Cover the legend. The two solid curves show the infrared loss $\operatorname{Im}\varepsilon$ of the same model oxide, with two polar modes, constant dampings and round numbers roughly like those of hafnium oxide. Only the damping of the upper longitudinal mode, at 650 cm⁻¹, differs.

Two explanations compete for the loss above the modes:

- **Constant lattice friction.** The longitudinal field adds stiffness but no friction, so the longitudinal and transverse dampings have equal sums.
- **Excess longitudinal damping.** The longitudinal sum is larger by $A>0$.

Decide which solid curve belongs to which explanation. Then plan a test that stays well below the dotted line at 1300 cm⁻¹.

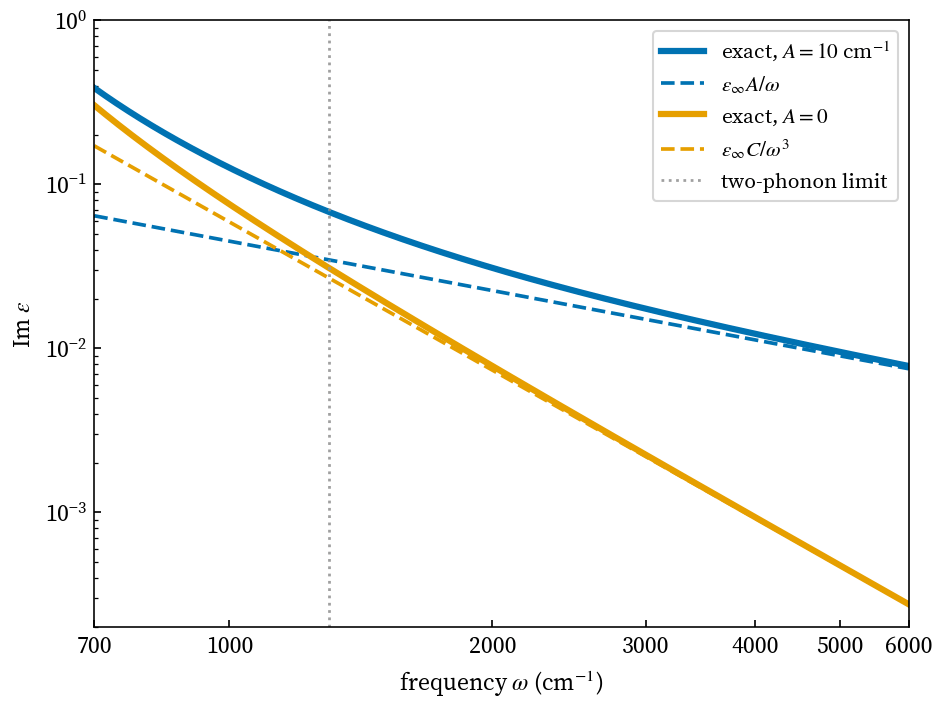

**Identification.** Follow each solid curve from 3000 to 6000 cm⁻¹. Orange falls about eightfold when the frequency doubles, hence $\omega^{-3}$. Blue falls by little more than two, close to $\omega^{-1}$. An excess $A$ contributes $\varepsilon_\infty A/\omega$, where $\varepsilon_\infty$ is the electronic permittivity. With equal sums this term vanishes and the cubic one leads. Blue has the excess; orange meets the friction condition.

**Why stay well below the dotted line?** If the damping comes from decay into two phonons, that channel closes there. It already weakens on the approach, as fewer phonon pairs can carry the energy, so the constant-damping curves lose their basis before the line itself.

**The test.** Measure $\operatorname{Im}\varepsilon$ at 700 and 1000 cm⁻¹ and take the ratio, so that a common scale error cancels. Blue predicts $0.387/0.126\approx3.07$. Read the orange prediction from its own two heights: the two ratios are far enough apart to survive a 10% error in the measured one.

Compare with the solid curves, not with the limiting power laws. Blue's ratio corresponds to a mean exponent of

$$-\frac{\ln 3.07}{\ln(1000/700)}\approx-3.1.$$

In this window, a nearly cubic fall is therefore the signature of the *excess*; equal sums give a steeper one. The verdict holds only if the dampings stay nearly constant across the window and the other mode parameters are fixed independently, since they also shape this ratio.